## Floating-body plateaus in the output conductance of an SOI transistor

The floating body of an SOI transistor turns a change of drain voltage into a change of body voltage. At low frequency impact ionization and the body–source diode set this coupling; at high frequency a capacitance ratio sets it. The channel output conductance therefore has two plateaus, joined by a single-pole transition.

### Premises and conventions

Consider an n-channel transistor with a neutral, uncontacted body at one potential. The source is grounded, and the gate and substrate voltages are constant. $V_D$ and $V_B$ are the drain and body voltages relative to the source. Small signals vary as $e^{j\omega t}$, with $\omega=2\pi f$. The premises are as follows.

1. The channel current $I_{ch}(V_D,V_B)$ follows its voltages without delay. Its derivatives at the operating point are
$$g_0=\left.\frac{\partial I_{ch}}{\partial V_D}\right|_{V_B},\qquad g_{mb}=\left.\frac{\partial I_{ch}}{\partial V_B}\right|_{V_D}>0 .$$
2. Impact ionization near the drain delivers a hole current $I_i(V_D)>0$ to the body, also without delay. The reverse-biased drain junction adds a leakage current $I_L$, independent of both voltages.
3. Holes leave through the body–source diode, whose current is
$$I_F(V_B)=I_S\left[\exp\left(\frac{V_B}{n\phi_T}\right)-1\right],\qquad \phi_T=\frac{kT}{q},$$
with ideality factor $n$ and saturation current $I_S$. Parasitic bipolar current to the drain is left out.
4. The body charge $Q_B$ is a function of the instantaneous terminal voltages. Its capacitances are defined as
$$C_{bb}=\frac{\partial Q_B}{\partial V_B}>0,\qquad C_{db}=-\frac{\partial Q_B}{\partial V_D}>0 .$$
Thus $C_{bb}$ is the total capacitance of the body node, including its coupling to the drain.

The quantity sought is the real part of $i_{ch}/v_d$, where lower-case letters denote small-signal amplitudes. The ionization current and the displacement current at the drain terminal are not part of this channel conductance.

### The operating point and the diode conductance

Charge conservation at the body reads
$$\frac{dQ_B}{dt}=I_i(V_D)+I_L-I_F(V_B).$$
In the steady state the left side vanishes, so $I_F=I_i+I_L$. Inverting the diode law gives
$$V_B=n\phi_T\ln\left(1+\frac{I_i+I_L}{I_S}\right).$$

The diode conductance follows by differentiation:
$$g_j=\frac{dI_F}{dV_B}=\frac{I_S}{n\phi_T}\exp\left(\frac{V_B}{n\phi_T}\right)=\frac{I_F+I_S}{n\phi_T}.$$
Inserting the steady-state value of $I_F$ gives
$$g_j=\frac{I_i+I_0}{n\phi_T},\qquad I_0=I_L+I_S .$$
The ionization current thus sets the diode conductance when $I_0\ll I_i$.

### The body-voltage transfer function

Let the drain voltage change by a small signal $v_d$ and the body voltage by $v_b$. The expansion is carried to first order, which requires $|v_b|\ll n\phi_T$ and a drain signal small enough for $I_i$, $I_{ch}$ and $Q_B$ to be linear. With $g_i=dI_i/dV_D$, the conservation law becomes
$$j\omega\left(C_{bb}v_b-C_{db}v_d\right)=g_i v_d-g_jv_b .$$
Collecting the terms in $v_b$ on one side gives
$$H(\omega)\equiv\frac{v_b}{v_d}=\frac{g_i+j\omega C_{db}}{g_j+j\omega C_{bb}} .$$

The small-signal channel current is $i_{ch}=g_0v_d+g_{mb}v_b$. The body therefore adds
$$\Delta g(\omega)=g_{mb}\,\mathrm{Re}\,H(\omega)$$
to the conductance $g_0$ at fixed body voltage.

### The two plateaus and the corner

The low- and high-frequency limits of $H$ are
$$H_0=\frac{g_i}{g_j}=n\phi_T\,\frac{dI_i/dV_D}{I_i+I_0},\qquad H_\infty=\frac{C_{db}}{C_{bb}} .$$
Since $dI_i/dV_D=I_i\,d\ln I_i/dV_D$, the conductance plateaus are
$$\Delta g_0=g_{mb}\,n\frac{kT}{q}\,\frac{d\ln I_i}{dV_D}\,\frac{I_i}{I_i+I_0},\qquad \Delta g_\infty=g_{mb}\frac{C_{db}}{C_{bb}} .$$

To find the transition between them, define
$$f_c=\frac{g_j}{2\pi C_{bb}}=\frac{q(I_i+I_0)}{2\pi nkT\,C_{bb}} .$$
Dividing the numerator and denominator of $H$ by $g_j$ gives
$$H=\frac{H_0+j(f/f_c)H_\infty}{1+jf/f_c}
=H_\infty+\frac{H_0-H_\infty}{1+jf/f_c}.$$
Its real part yields
$$\Delta g(f)=\Delta g_\infty+\frac{\Delta g_0-\Delta g_\infty}{1+(f/f_c)^2}.$$
At $f=f_c$ the added conductance is midway between its plateaus. It falls with frequency if $H_0>H_\infty$ and rises if $H_0<H_\infty$.

When $I_0\ll I_i$, the low plateau and the corner reduce to the forms below, and the high plateau keeps its form:
$$\boxed{\Delta g_0=g_{mb}\,n\frac{kT}{q}\frac{d\ln I_i}{dV_D},\qquad
\Delta g_\infty=g_{mb}\frac{C_{db}}{C_{bb}},\qquad
f_c=\frac{qI_i}{2\pi nkT\,C_{bb}}}$$

### The same result in time

A small drain step $\Delta V$ at $t=0$ shows the origin of each plateau. The currents into the body are finite, so $Q_B$ cannot jump. Hence $C_{bb}v_b(0^+)=C_{db}\Delta V$, and the body voltage first jumps by $H_\infty\Delta V$. For $t>0$ the conservation law is
$$C_{bb}\frac{dv_b}{dt}+g_jv_b=g_i\Delta V .$$
The solution with this initial value is
$$v_b(t)=\Delta V\left[H_0+(H_\infty-H_0)e^{-t/\tau}\right],\qquad \tau=\frac{C_{bb}}{g_j}=\frac{1}{2\pi f_c}.$$
Capacitive division fixes the initial response. The balance of ionization and diode current fixes the final one.

### Ionization that depends on the body voltage

Premise 2 can be relaxed by letting $I_i$ depend on $V_B$ as well. Let $g_i$ now be the derivative at fixed $V_B$, and let $g_b=\partial I_i/\partial V_B$ at fixed $V_D$. The linearised conservation law gains a term $g_bv_b$ on its right side, so $g_j$ is replaced by $g_j-g_b$ in $H$:
$$H_0=\frac{g_i}{g_j-g_b},\qquad f_c=\frac{g_j-g_b}{2\pi C_{bb}} .$$
A decaying step response requires $g_b<g_j$. Under this condition a positive $g_b$ raises the magnitude of the low-frequency transfer and lowers the corner, while $H_\infty$ is unchanged. If $I_i=m(V_D)I_{ch}$, then $g_b=mg_{mb}=I_ig_{mb}/I_{ch}$. The earlier formulas are recovered for $|g_b|\ll g_j$.

### Temperature at fixed ionization current

Return to $I_i(V_D)$ and compare two temperatures with the same function $I_i(V_D)$ and the same $n$, $g_{mb}$, $C_{db}$ and $C_{bb}$. If $I_0\ll I_i$ at both temperatures, the low plateau is proportional to $T$ and the corner to $1/T$. The high plateau does not change. A larger $I_0$ acts in the opposite direction: it increases $g_j$, which lowers the low plateau and raises the corner.

The product of the low plateau and the corner contains neither temperature nor leakage:
$$\Delta g_0f_c=g_{mb}\frac{g_i}{g_j}\frac{g_j}{2\pi C_{bb}}=\frac{g_{mb}}{2\pi C_{bb}}\frac{dI_i}{dV_D}.$$

### Numerical illustration: a model device at 150 °C

Take a model SOI transistor at 150 °C and compare it with the same model at 27 °C. The ionization current is given as 100 nA at both temperatures. Its dependence on drain voltage is assumed to be
$$I_i=K\,u\,e^{-B/u},\qquad u=V_D-V_{D,sat},$$
where $K$, $B$ and the saturation voltage $V_{D,sat}$ are constant at fixed gate voltage. Differentiating the logarithm gives
$$\frac{d\ln I_i}{dV_D}=\frac1u+\frac{B}{u^2}.$$
With the assumed values $u=$ 1.5 V and $B=$ 12 V, this slope is 6 V⁻¹. The given current fixes $K$.

The other assumed parameters, equal at both temperatures, are $n=$ 1.2, $g_{mb}=$ 0.5 mS, $g_0=$ 0.1 mS, $C_{db}=$ 2 fF and $C_{bb}=$ 20 fF. The leakage parameters are assumed to be $I_S=$ 2 nA and $I_L=$ 2 nA at the higher temperature, and $I_S=$ 0.05 pA and $I_L=$ 0.05 pA at the lower one.

At 150 °C, $T=$ (150 + 273.15) K $=$ 423.15 K and $n\phi_T=$ 43.8 mV. The steady body voltage is 0.173 V, and the diode conductance is 2.38 µS. The leakage factor $I_i/(I_i+I_0)$ is 0.962. The low plateau is then
$$\Delta g_0=g_{mb}\,n\phi_T\left(\frac1u+\frac{B}{u^2}\right)\frac{I_i}{I_i+I_0},$$
which equals 0.126 mS. The formulas with leakage retained give the following results.

| Quantity | 150 °C | 27 °C |
|---|---:|---:|
| Low plateau $\Delta g_0$ (mS) | 0.126 | 0.0931 |
| High plateau $\Delta g_\infty$ (mS) | 0.0500 | 0.0500 |
| Total low-frequency conductance $g_0+\Delta g_0$ (mS) | 0.226 | 0.193 |
| Total high-frequency conductance $g_0+\Delta g_\infty$ (mS) | 0.150 | 0.150 |
| Corner $f_c$ (MHz) | 18.9 | 25.6 |

In this model the hotter device has the higher low-frequency plateau and the lower corner frequency. At both temperatures the channel conductance falls with frequency toward the same capacitive plateau.

At 150 °C the channel conductance starts from a higher plateau than at 27 °C and has its corner at a lower frequency. The curves show the total $g_0+\Delta g(f)$ for $I_i=$ 100 nA and the assumed parameters above, with the leakage of each temperature retained; vertical lines mark the two corners. The difference between the curves disappears toward high frequency, where both approach 0.150 mS.

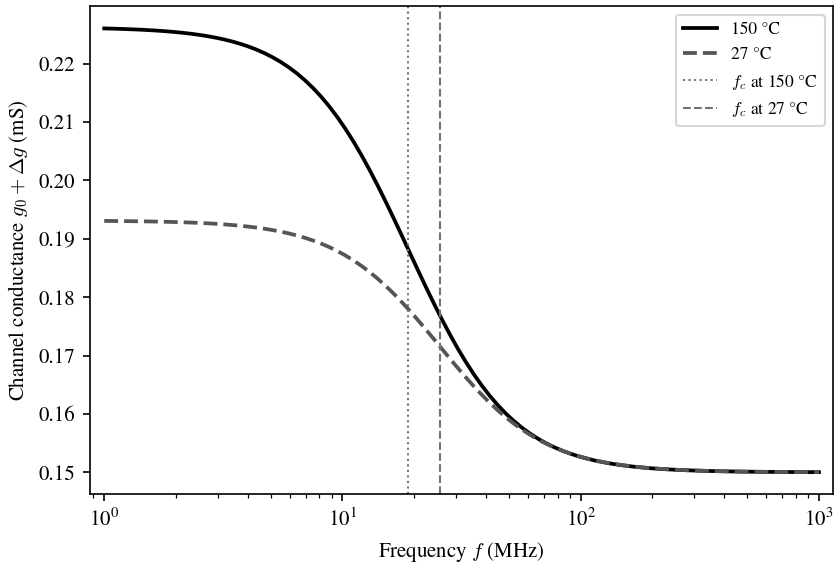

